Logarithmic broadening of an electron-enhanced ALD spot

Conventions. One cycle is a precursor dose followed by an electron exposure. D is the electron fluence of one exposure: incident electrons per area, not charge per area. σ is the cross-section for desorption of one ligand per incident electron. e is the elementary charge, ln the natural logarithm, r the distance from the beam axis. Growth per cycle g is a thickness; g_s is its value when every ligand is removed.

Premises.
(i) The precursor dose saturates. It leaves one ligand on every site.
(ii) Sites are equivalent and independent. Electrons are the sole cause of ligand loss, one electron per event, with constant σ.
(iii) A site cleared by electrons takes up one precursor unit in the next dose. This adds a fixed amount of film and restores the ligand. A site that kept its ligand takes up nothing.
(iv) The response is local: desorption at r depends on the incident fluence at r alone.
(v) The surface stays flat, and g_s and σ are the same in every cycle.

PROBLEM 1. From fluence to growth per cycle

Find g as a function of D. Does the time structure of the electron flux matter?

Solution.
Split the fluence into n equal parts D/n. For large n, a ligand survives one part with probability 1 − σD/n. It survives all parts with probability

(1 − σD/n)ⁿ → exp(−σD) for n → ∞.

The cleared fraction of sites is therefore 1 − exp(−σD). By premise (iii), each cleared site contributes the same amount of film, so

g = g_s [1 − exp(−σD)].   (1)

Growth is credited to the cycle whose exposure cleared the site.

The flux enters through its time integral D. Two exposures with equal D give equal g, whatever their time structure.

Two limits follow. For σD → 0, g/(g_s σD) → 1: growth is proportional to fluence. For σD → ∞, g → g_s: growth saturates.

Half saturation, g = g_s/2, requires exp(−σD) = 1/2, hence

σD = ln 2.   (2)

PROBLEM 2. Peak fluence of a Gaussian beam

A fixed beam of current I is on for a time t in each cycle. Its fluence is

D(r) = D₀ exp(−2r²/w²).   (3)

Express D₀ through I, t and w. At what radius is the fluence half its peak?

Solution.
The length w is the radius at which D has fallen to exp(−2) of D₀. The number of electrons per exposure is

N = ∫₀^∞ D(r) 2πr dr = πw²D₀/2.

Since N = It/e,

D₀ = 2It/(πew²).   (4)

Define the reduced peak fluence

q = σD₀ = 2σIt/(πew²).   (5)

It is a pure number, proportional to t at fixed I and w.

The fluence is half its peak where exp(−2r²/w²) = 1/2, at

r_F = w √[(ln 2)/2].   (6)

This radius does not depend on t. The relative shape D(r)/D₀ of the fluence profile is the same for every t.

PROBLEM 3. The half-saturation radius

Find the radius R at which g = g_s/2. State when it exists.

Solution.
Put (3) into (2):

q exp(−2R²/w²) = ln 2.

Take the logarithm:

2R²/w² = ln(q/ln 2),

R = w √[(1/2) ln(σD₀/ln 2)].   (7)

D(r) falls monotonically and g rises monotonically with D. So g(r) falls monotonically, and there is at most one such radius.

Three cases:
q < ln 2: the centre itself stays below g_s/2. No half-saturation radius exists.
q = ln 2: the centre just reaches g_s/2, and R = 0.
q > ln 2: R is positive and given by (7).

With (5), the threshold q = ln 2 becomes a threshold exposure time

t_h = πew² ln 2/(2σI),   (8)

and (7) becomes

R = w √[(1/2) ln(t/t_h)] for t > t_h.   (9)

Comparison with (6): R = r_F when q = 2 ln 2, that is, at t = 2t_h. For longer exposures the half-saturation contour lies outside the half-fluence contour.

PROBLEM 4. How the spot broadens

(a) The exposure time is multiplied by m > 1, starting from t > t_h. How does R change?
(b) The cycle is repeated n times. How does R change?
(c) A fixed total reduced peak fluence Q is split equally over n cycles. What happens to R and to the thickness at the centre?

Solution.
(a) From (9),

R²(mt) − R²(t) = (w²/2) ln m.   (10)

Equal factors in exposure add equal amounts to R². The area πR² grows logarithmically; the radius grows as the square root of a logarithm. Differentiation of R² = (w²/2) ln(t/t_h) gives

dR/d(ln t) = w²/(4R).   (11)

The larger the spot, the less its radius gains from a given relative increase in exposure.

(b) By premises (i) and (v), each cycle starts from full ligand coverage and repeats the same g(r). The thickness is h(r) = n g(r). The contour h = n g_s/2 lies at the same R for every n. The broadening is set by the fluence per cycle, not by the fluence summed over cycles.

(c) Now q = Q/n, and

R² = (w²/2) ln[Q/(n ln 2)] for n < Q/ln 2.

Splitting lowers R² by (w²/2) ln n relative to one cycle. The centre thickness is

h(0) = n g_s [1 − exp(−Q/n)].

Treat n as continuous and set x = Q/n. Then

dh(0)/dn = g_s [1 − (1 + x) exp(−x)].

This is positive because exp(x) > 1 + x for x > 0. At equal electron number, more and shorter exposures give a thicker centre and a smaller half-saturation radius.

PROBLEM 5. Half of what?

A profile can also be characterised by the radius ρ at which g is half its own centre value. Find ρ and compare it with R.

Solution.
The centre value is g_s[1 − exp(−q)]. The condition is

1 − exp(−σD) = [1 − exp(−q)]/2,

which gives

σD = ln{2/[1 + exp(−q)]}.

With (3),

ρ = w √{(1/2) ln[q/ln(2/(1 + exp(−q)))]}.   (12)

Small q: ln{2/[1 + exp(−q)]} = q/2 to first order. The argument of the outer logarithm tends to 2, and ρ → r_F. The unsaturated deposit has the half-width of the beam.

Large q: ln{2/[1 + exp(−q)]} → ln 2. Subtracting (7) from (12) in squared form,

ρ² − R² = (w²/2) ln{ln 2/ln[2/(1 + exp(−q))]} → 0.

For finite q > ln 2 this difference is positive, because 2/[1 + exp(−q)] < 2. So ρ > R, and the two definitions merge as the centre saturates. Below threshold ρ still exists while R does not. A quoted spot radius must therefore name its reference level.

PROBLEM 6. The edge sharpens while the spot widens

(a) Find the slope of g(r) at R.
(b) Find the radial distance L between the levels 9g_s/10 and g_s/10.

Solution.
(a) From (1) and (3),

dg/dr = −(4r/w²) g_s σD exp(−σD).

At r = R, σD = ln 2 and exp(−σD) = 1/2. Hence

dg/dr at R = −2 (ln 2) g_s R/w².   (13)

The slope at half saturation steepens in proportion to R.

(b) The level g = p g_s requires σD = −ln(1 − p), so

r_p² = (w²/2) ln{q/[−ln(1 − p)]}.

The level p = 9/10 is reached at a positive radius if q > ln 10. Then

r²(1/10) − r²(9/10) = (w²/2) ln[ln 10/ln(10/9)].

The logarithm on the right is 3.08, independent of q. Factor the difference of squares:

L = (w²/2) ln[ln 10/ln(10/9)] / [r(1/10) + r(9/10)].   (14)

Both radii in the denominator grow with q, so L shrinks. In the variable r² the profile shifts rigidly as the exposure grows. In r, the same shift appears as a wider spot with a narrower edge.

PROBLEM 7. Volume per cycle and use of electrons

(a) Find the deposited volume V per cycle.
(b) Compare it with a cylinder of radius R and height g_s.
(c) What is the ratio η of V to the volume that the same electrons would give if growth stayed proportional to fluence?

Solution.
(a) Substitute v = q exp(−2r²/w²). Then 2πr dr = −(πw²/2) dv/v, and

V = (πw²g_s/2) ∫₀^q [1 − exp(−v)]/v dv.

Let E₁(q) = ∫_q^∞ exp(−v)/v dv, and let γ be Euler's constant. The identity

γ = ∫₀¹ [1 − exp(−v)]/v dv − ∫₁^∞ exp(−v)/v dv

turns the integral into ln q + γ + E₁(q). Therefore

V = (πw²g_s/2) [ln q + γ + E₁(q)].   (15)

For large q, E₁ → 0, and the volume grows logarithmically.

(b) For q > ln 2 the cylinder has volume πR²g_s = (πw²g_s/2)[ln q − ln(ln 2)]. Thus

V − πR²g_s = (πw²g_s/2) [γ + ln(ln 2) + E₁(q)].

The constant γ + ln(ln 2) is 0.211. It is positive, so the true volume exceeds that of the cylinder. The excess tends to a constant while both volumes keep growing.

(c) Proportional growth would give g_s σN = πw²g_s q/2. Hence

η = [ln q + γ + E₁(q)]/q.   (16)

By the integral form, η is the mean of [1 − exp(−v)]/v over 0 < v < q. That function falls with v, again because exp(v) > 1 + v. So η falls as q rises: electrons arriving at cleared sites deposit nothing further.

PROBLEM 8. A cobalt spot: choosing the exposure

A model Co film grows by ligand desorption under a focused electron beam. The beam has I = 10⁻⁹ A and w = 1000 nm. The assumed cross-section is σ = 10⁻¹⁷ cm², and the assumed saturated growth per cycle is g_s = 0.1 nm. Premises (i) to (v) hold. The results belong to this model, not to a measured Co process.

(a) Find the threshold exposure t_h.
(b) Describe the spot for exposures of 0.1 s, 1 s and 10 s per cycle.
(c) Compare one cycle of 10 s with 10 cycles of 1 s.
(d) The half-saturation radius must not exceed 1200 nm. What is the longest exposure per cycle?

Solution.
(a) Equation (8) gives t_h = 0.174 s.

(b) Equation (5) gives q for each exposure.

Exposure 0.1 s: q = 0.397. This is below ln 2, so no half-saturation radius exists. The centre reaches a fraction 0.328 of g_s. The half-of-centre radius (12) is ρ = 631 nm, against r_F = 589 nm for the beam.

Exposure 1 s: D₀ = 3.97 × 10¹⁷ electrons per cm² and q = 3.97. From (7), R = 934 nm. From (14), L = 825 nm. From (15), V = 3.08 × 10⁵ nm³ per cycle. From (16), η = 0.493.

Exposure 10 s: q = 39.7, R = 1420 nm, L = 529 nm, V = 6.69 × 10⁵ nm³ per cycle, η = 0.107.

Between the last two exposures the electron number rises by a factor 10, the radius by a factor 1.52 and the volume by a factor 2.17. The edge narrows, as Problem 6 requires.

The widening of the spot with a narrowing edge is seen in the profiles g(r)/g_s from (1) and (3), plotted for exposures of 0.1 s, 1 s and 10 s per cycle at fixed I = 10⁻⁹ A, w = 1000 nm and σ = 10⁻¹⁷ cm². The profile for 0.1 s stays below half saturation everywhere. The other two cross that level, and the one for 10 s does so farther out and more steeply.

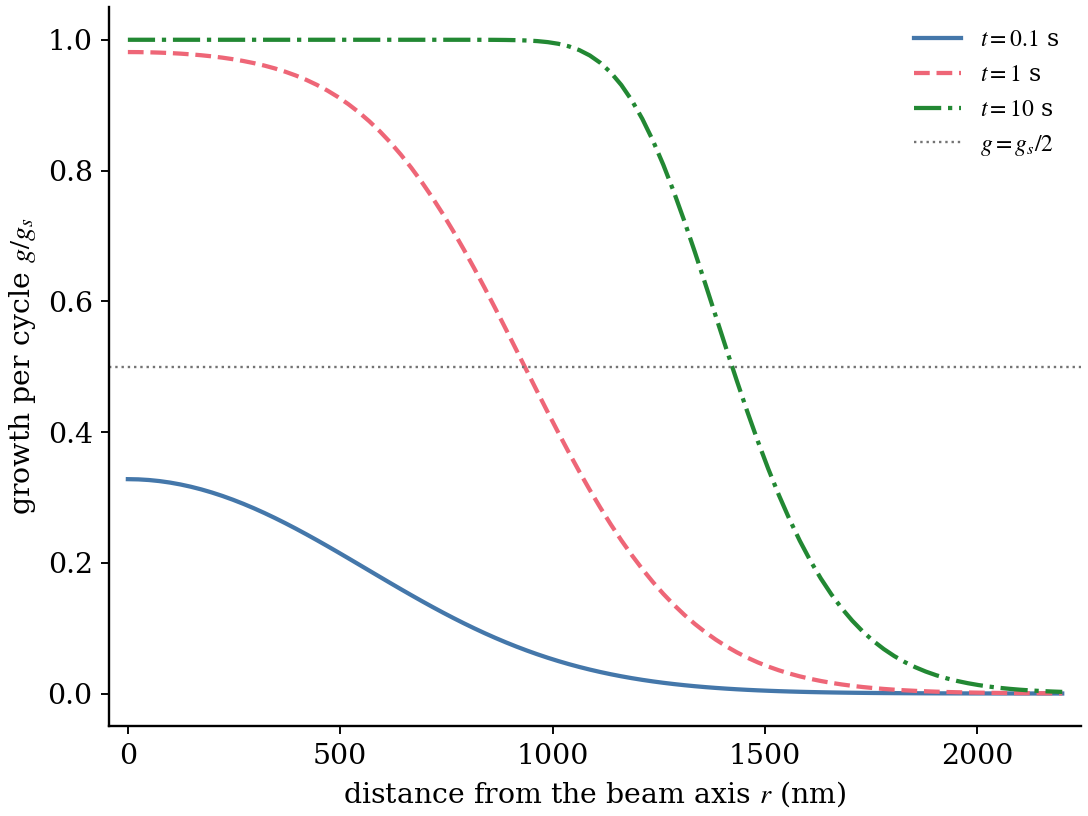

(c) Both schedules use the same number of electrons. The single long exposure gives a centre thickness of 0.100 nm and R = 1420 nm. The split schedule gives 0.981 nm and R = 934 nm. It yields the thicker Co centre and the smaller spot, in line with Problem 4(c).

(d) Invert (9):

t_max = t_h exp(2R_max²/w²) = 3.11 s.

The exposure enters R through a logarithm, so the allowed time depends exponentially on the square of the allowed radius. At t_max the centre reaches a fraction 1.00 of g_s.

PROBLEM 9. A cobalt spot: reading σ and w from two radii

In a second model Co process, I is again 10⁻⁹ A, but w and σ are unknown. The exercise sets two radii at half the saturated thickness: R₁ = 900 nm for t₁ = 1 s per cycle, and R₂ = 1400 nm for t₂ = 10 s per cycle. The same premises hold. Find w and σ.

Solution.
Equation (9) makes R² linear in ln t, with slope w²/2. Two points fix the slope:

w = √[2(R₂² − R₁²)/ln(t₂/t₁)] = 999 nm.

The line reaches R = 0 at the threshold exposure:

t_h = t₁ exp(−2R₁²/w²) = 0.198 s.

Equation (8), solved for the cross-section, gives

σ = πew² ln 2/(2It_h) = 8.82 × 10⁻¹⁸ cm².

The slope yields the beam width without knowledge of σ or I. The intercept then yields σ once I is known. Inserting both values into (1) and (3) at t₂ returns g = g_s/2 at R₂.